\section*{Effective diffusivity of the defect imbalance under rapid recombination}

\subsection*{Premises and conventions}

I want one transport equation for silicon self-interstitials and vacancies when the two recombine much faster than they diffuse across the profile. Their concentrations are $C_I(x,t)$ and $C_V(x,t)$, their diffusivities $D_I$ and $D_V$, and their equilibrium concentrations $C_I^*$ and $C_V^*$. I use these premises:
\begin{itemize}
\item The crystal is isothermal, and $D_I$, $D_V$, $C_I^*$ and $C_V^*$ are positive constants in space and time.
\item Both defects move by Fick's law along $x$, without drift.
\item The bulk has no traps, clusters or other sinks. The one reaction is the creation and annihilation of interstitial--vacancy pairs.
\item The pair reaction follows mass action with a rate coefficient $k$, and its net rate vanishes at equilibrium.
\end{itemize}
I count the net recombination rate $R$ as positive when pairs disappear:
\begin{equation}
R = k\left(C_I C_V - C_I^* C_V^*\right). \label{eq:R}
\end{equation}
The two balances are then
\begin{align}
\frac{\partial C_I}{\partial t} &= D_I\frac{\partial^2 C_I}{\partial x^2} - R, \label{eq:I}\\
\frac{\partial C_V}{\partial t} &= D_V\frac{\partial^2 C_V}{\partial x^2} - R. \label{eq:V}
\end{align}

\subsection*{The quantity that recombination leaves alone}

Each recombination event removes one interstitial and one vacancy, so I form the difference
\begin{equation}
\Delta = C_I - C_V .
\end{equation}
Subtracting \eqref{eq:V} from \eqref{eq:I} cancels $R$ for every value of $k$:
\begin{equation}
\frac{\partial \Delta}{\partial t} = \frac{\partial^2}{\partial x^2}\left(D_I C_I - D_V C_V\right) = -\frac{\partial J}{\partial x},
\qquad
J = -\frac{\partial}{\partial x}\left(D_I C_I - D_V C_V\right). \label{eq:cons}
\end{equation}
The imbalance therefore has no bulk source. It changes in a region through the flux $J$ across the boundaries of that region. Equation \eqref{eq:cons} is not yet closed, because $J$ contains $C_I$ and $C_V$ separately. The missing relation comes from the reaction.

\subsection*{What rapid recombination fixes}

First I follow the reaction alone, at a point where transport has not yet acted. Then $\Delta$ is constant, $C_V = C_I - \Delta$, and
\begin{equation}
\frac{dC_I}{dt} = -k\left[C_I(C_I-\Delta) - C_I^*C_V^*\right] = -k\,(C_I - C_+)(C_I - C_-),
\end{equation}
with the roots
\begin{equation}
C_\pm = \frac{\Delta \pm \sqrt{\Delta^2 + 4C_I^*C_V^*}}{2}. \label{eq:roots}
\end{equation}
The product of the roots is $-C_I^*C_V^*$, so $C_+>0>C_-$. For any $C_I\ge 0$ the factor $C_I-C_-$ is positive. Hence $C_I$ rises if it lies below $C_+$, falls if it lies above, and tends to $C_+$. Close to $C_+$ the relaxation rate is
\begin{equation}
k\,(C_+-C_-) = k\sqrt{\Delta^2+4C_I^*C_V^*} = k\,(C_I+C_V). \label{eq:relax}
\end{equation}
The last step uses $C_V=C_+-\Delta=-C_-$ at the end point.

Next I let transport act. By \eqref{eq:R} the departure of the product from its equilibrium value is $R/k$. If $R$ stays finite while $k$ grows without bound, the departure tends to zero, and at leading order
\begin{equation}
C_I C_V = C_I^* C_V^* . \label{eq:ma}
\end{equation}
I verify below that $R$ does stay finite on a smooth profile. Equation \eqref{eq:ma} does not say that the defects are at equilibrium. It leaves one free variable, the interstitial supersaturation $s>0$:
\begin{equation}
C_I = s\,C_I^*, \qquad C_V = \frac{C_V^*}{s}. \label{eq:s}
\end{equation}
An interstitial excess, $s>1$, comes with a vacancy deficit.

\subsection*{Closing the equation}

Both $\Delta$ and the combination inside $J$ are now functions of $s$ alone:
\begin{equation}
\Delta = sC_I^* - \frac{C_V^*}{s}, \qquad
D_IC_I - D_VC_V = sD_IC_I^* - \frac{D_VC_V^*}{s}.
\end{equation}
Their derivatives are
\begin{equation}
\frac{d\Delta}{ds} = C_I^* + \frac{C_V^*}{s^2}, \qquad
\frac{d(D_IC_I - D_VC_V)}{ds} = D_IC_I^* + \frac{D_VC_V^*}{s^2}. \label{eq:ders}
\end{equation}
The first derivative is positive, so $\Delta$ increases strictly with $s$, and $s$ is a single-valued function of $\Delta$. The chain rule gives
\begin{equation}
J = -\frac{d(D_IC_I-D_VC_V)/ds}{d\Delta/ds}\,\frac{\partial\Delta}{\partial x} = -D_{\mathrm{eff}}\frac{\partial\Delta}{\partial x}.
\end{equation}
I insert \eqref{eq:ders} and multiply numerator and denominator by $s^2$:
\begin{equation}
\boxed{\;\frac{\partial\Delta}{\partial t} = \frac{\partial}{\partial x}\left(D_{\mathrm{eff}}\frac{\partial\Delta}{\partial x}\right), \qquad
D_{\mathrm{eff}} = \frac{D_IC_I^*s^2 + D_VC_V^*}{C_I^*s^2 + C_V^*}\;} \label{eq:main}
\end{equation}
The coefficient depends on $s$, hence on $\Delta$, so it has to stay inside the outer derivative.

\subsection*{Reading the result as a weighted mean}

Dividing numerator and denominator of $D_{\mathrm{eff}}$ by $s$ brings back the local concentrations \eqref{eq:s}:
\begin{equation}
D_{\mathrm{eff}} = \frac{D_IC_I + D_VC_V}{C_I+C_V} = w_ID_I + w_VD_V, \qquad
w_I = \frac{C_I}{C_I+C_V},\quad w_V = 1-w_I . \label{eq:mean}
\end{equation}
The weights are positive and add up to one, so $D_{\mathrm{eff}}$ lies between $D_I$ and $D_V$. They contain the local concentrations, which coincide with the equilibrium ones at $s=1$.

The plus sign in the numerator deserves a check, since the flux $J$ contains a difference. From \eqref{eq:ders},
\begin{equation}
\frac{dC_I}{d\Delta} = \frac{C_I^*}{C_I^*+C_V^*/s^2} = w_I, \qquad
\frac{dC_V}{d\Delta} = \frac{-C_V^*/s^2}{C_I^*+C_V^*/s^2} = -w_V . \label{eq:part}
\end{equation}
A rise of $\Delta$ is stored partly as added interstitials, in the share $w_I$, and partly as missing vacancies, in the share $w_V$. The vacancy gradient thus points against the gradient of $\Delta$. This minus sign meets the minus sign in $C_I-C_V$, and the two contributions to $J$ add.

Sometimes I need the coefficient as a function of $\Delta$ itself. With $C_I=C_+$ and $C_V=-C_-$ from \eqref{eq:roots}, the sum is $C_I+C_V=\sqrt{\Delta^2+4C_I^*C_V^*}$, and \eqref{eq:mean} becomes
\begin{equation}
D_{\mathrm{eff}}(\Delta) = \frac{D_I+D_V}{2} + \frac{D_I-D_V}{2}\,\frac{\Delta}{\sqrt{\Delta^2+4C_I^*C_V^*}} . \label{eq:delta}
\end{equation}
For $\Delta\to+\infty$ this tends to $D_I$, and for $\Delta\to-\infty$ to $D_V$.

The sensitivity to the supersaturation follows by differentiating \eqref{eq:main}:
\begin{equation}
\frac{dD_{\mathrm{eff}}}{d\ln s} = \frac{2(D_I-D_V)\,C_I^*C_V^*s^2}{(C_I^*s^2+C_V^*)^2} = 2(D_I-D_V)\,w_Iw_V . \label{eq:sens}
\end{equation}
If $D_I>D_V$, an interstitial excess speeds up the spreading of the imbalance.

\subsection*{Recombination does not stop}

The mass-action relation \eqref{eq:ma} might suggest putting $R=0$ in \eqref{eq:I}. That would be wrong: $R$ is a vanishing departure times a growing $k$, and the product has a finite limit. I compute it from \eqref{eq:I}. By \eqref{eq:part}, $\partial C_I/\partial t = w_I\,\partial\Delta/\partial t$. With \eqref{eq:cons} this gives
\begin{align}
R &= D_I\frac{\partial^2C_I}{\partial x^2} - w_I\left(D_I\frac{\partial^2C_I}{\partial x^2} - D_V\frac{\partial^2C_V}{\partial x^2}\right) \nonumber\\
&= w_VD_I\frac{\partial^2C_I}{\partial x^2} + w_ID_V\frac{\partial^2C_V}{\partial x^2}.
\end{align}
I write $u=\ln s$ and mark its $x$-derivatives by primes. Then
\begin{equation}
\frac{\partial^2C_I}{\partial x^2} = C_I(u''+u'^2), \qquad
\frac{\partial^2C_V}{\partial x^2} = C_V(-u''+u'^2).
\end{equation}
Since $w_VC_I = w_IC_V = C_I^*C_V^*/(C_I+C_V)$,
\begin{equation}
R = \frac{C_I^*C_V^*}{C_I+C_V}\left[(D_I-D_V)u'' + (D_I+D_V)u'^2\right]. \label{eq:Rlim}
\end{equation}
This is finite wherever $u$ is smooth, as the derivation assumed. Dividing by $kC_I^*C_V^*$ gives the leading relative departure from mass action:
\begin{equation}
\frac{C_IC_V}{C_I^*C_V^*} - 1 = \frac{(D_I-D_V)u'' + (D_I+D_V)u'^2}{k\,(C_I+C_V)} . \label{eq:dep}
\end{equation}
Rapid recombination means that the transport rates, $D_Iq^2$ and $D_Vq^2$ for a profile of wavenumber $q$, are small compared with the relaxation rate \eqref{eq:relax}.

\subsection*{Check against the two-defect equations}

Near equilibrium I can test the reduction without assuming \eqref{eq:ma}. I put $C_I=C_I^*+a(t)\cos qx$ and $C_V=C_V^*+b(t)\cos qx$ and keep terms linear in $a$ and $b$:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}a\\ b\end{pmatrix} = -\begin{pmatrix}D_Iq^2+kC_V^* & kC_I^*\\ kC_V^* & D_Vq^2+kC_I^*\end{pmatrix}\begin{pmatrix}a\\ b\end{pmatrix}.
\end{equation}
Let $S=C_I^*+C_V^*$, and let $D_0=(D_IC_I^*+D_VC_V^*)/S$ be the value of $D_{\mathrm{eff}}$ at $s=1$. The decay rates $\lambda$ are the eigenvalues of the matrix, the roots of
\begin{equation}
p(\lambda) = \lambda^2 - \left[(D_I+D_V)q^2+kS\right]\lambda + D_ID_Vq^4 + kSD_0q^2 = 0 . \label{eq:char}
\end{equation}
At $\lambda=D_0q^2$ the terms with $k$ cancel, and
\begin{equation}
p(D_0q^2) = q^4(D_0-D_I)(D_0-D_V) = -q^4(D_I-D_V)^2\,\frac{C_I^*C_V^*}{S^2}.
\end{equation}
For $D_I\neq D_V$ and $q\neq0$ this is negative, so $D_0q^2$ lies between the two roots. The slow root is smaller than $D_0q^2$: a finite $k$ slows the decay. To find by how much, I insert $\lambda=D_0q^2+\beta/k$ into \eqref{eq:char} and collect the terms of order $k^0$. They give $p(D_0q^2)-S\beta=0$, hence
\begin{equation}
\lambda_{\mathrm{slow}} = D_0q^2 - \frac{q^4(D_I-D_V)^2C_I^*C_V^*}{kS^3} + O(k^{-2}). \label{eq:slow}
\end{equation}
For $k\to\infty$ the slow mode decays at $D_0q^2$, in agreement with \eqref{eq:main} at $s=1$.

\subsection*{Numerical illustration: a trap-free layer with a small interstitial excess}

I take a model silicon layer of thickness $L=$ 10~$\mu$m without traps, whose faces block both defects. The vacancy equilibrium concentration is 10 times that of the interstitials. I assume $C_I^*=$ 100~$\mu\mathrm{m}^{-3}$, $D_I=$ 1~$\mu\mathrm{m}^2/\mathrm{s}$, $D_V=$ 0.02~$\mu\mathrm{m}^2/\mathrm{s}$ and $k=$ 0.01~$\mu\mathrm{m}^3/\mathrm{s}$. The numbers below belong to this model.

Let $\delta=\Delta-(C_I^*-C_V^*)$ be the excess over the equilibrium imbalance. Initially
\begin{equation}
\delta(x,0) = \frac{\delta_m}{2}\left(1+\cos\frac{\pi x}{L}\right),
\end{equation}
with mass action satisfied, $s=1$ at $x=L$ and $s=s_m=$ 1.02 at $x=0$. The peak excess is
\begin{equation}
\delta_m = C_I^*(s_m-1) + C_V^*\left(1-\frac{1}{s_m}\right),
\end{equation}
or 21.6~$\mu\mathrm{m}^{-3}$. The imbalance itself is −878~$\mu\mathrm{m}^{-3}$ at the peak. It is negative, because vacancies remain the majority even where interstitials are in excess.

The effective diffusivity climbs from near $D_V$ to near $D_I$ as the supersaturation grows, and it is halfway between them where $C_I=C_V$, at $s=$ 3.16. The plot shows $D_{\mathrm{eff}}$ from \eqref{eq:main} against $s$, with $C_V^*/C_I^*=$ 10, $D_I=$ 1~$\mu\mathrm{m}^2/\mathrm{s}$ and $D_V=$ 0.02~$\mu\mathrm{m}^2/\mathrm{s}$ held fixed. The layer considered here stays close to $s=1$, on the lower part of the rise.

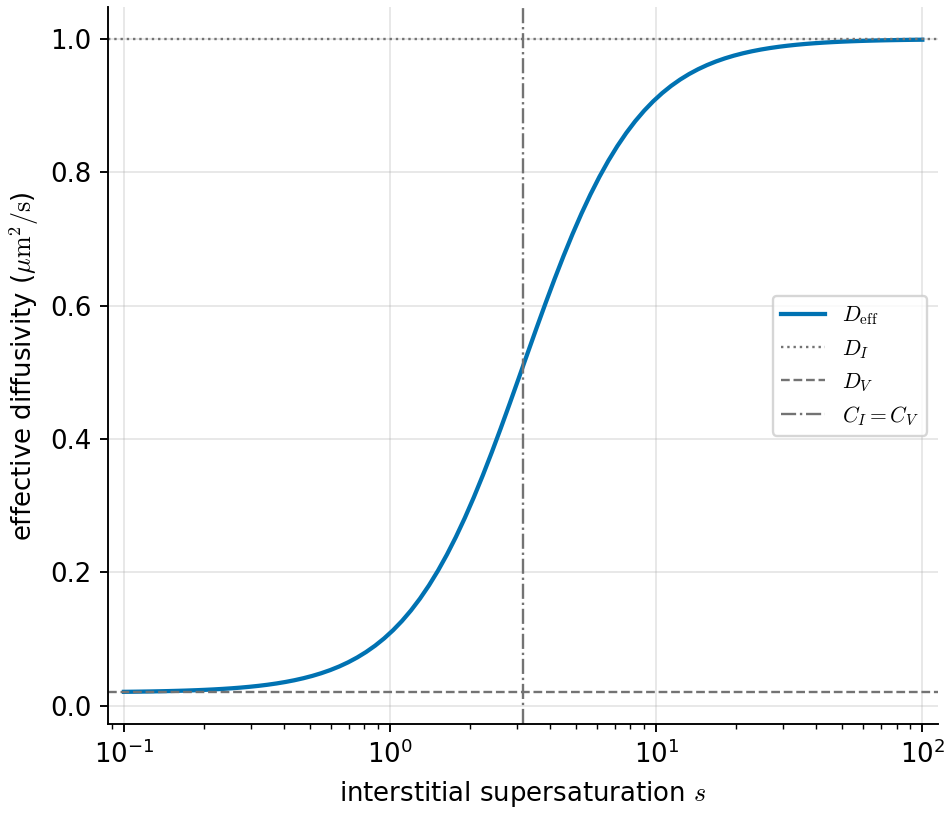

At $s=1$ the effective diffusivity is $D_0=$ 0.109~$\mu\mathrm{m}^2/\mathrm{s}$, and at $s=s_m$ it is 0.112~$\mu\mathrm{m}^2/\mathrm{s}$, larger by 3.0 percent. By the maximum principle for \eqref{eq:main} with blocking faces, $s$ stays between $1$ and $s_m$, so by \eqref{eq:sens} the coefficient stays between these two values. I therefore linearise about $s=1$ and use $D_0$. The solution with zero flux at both faces is
\begin{equation}
\delta(x,t) = \frac{\delta_m}{2}\left(1+e^{-t/\tau}\cos\frac{\pi x}{L}\right), \qquad \tau=\frac{L^2}{\pi^2D_0},
\end{equation}
with $\tau=$ 92.9~s. Using $D_I$ in place of $D_0$ would give 10.1~s, too short by the factor $D_I/D_0=$ 9.17.

The partition \eqref{eq:part} explains the difference. At $s=1$ added interstitials store 9.09 percent of the excess, and missing vacancies store the rest. Interstitials nevertheless carry the share $D_IC_I^*/(D_IC_I^*+D_VC_V^*)$ of the flux, which is 83.3 percent.

Finally I test the premise of rapid recombination for this layer. The slow root of \eqref{eq:char} at $q=\pi/L$, computed with the assumed $k$, lies 0.65 percent below $D_0q^2$. In this model the imbalance levels out with the weighted mean diffusivity, to within that correction and the variation of $D_{\mathrm{eff}}$ over the profile.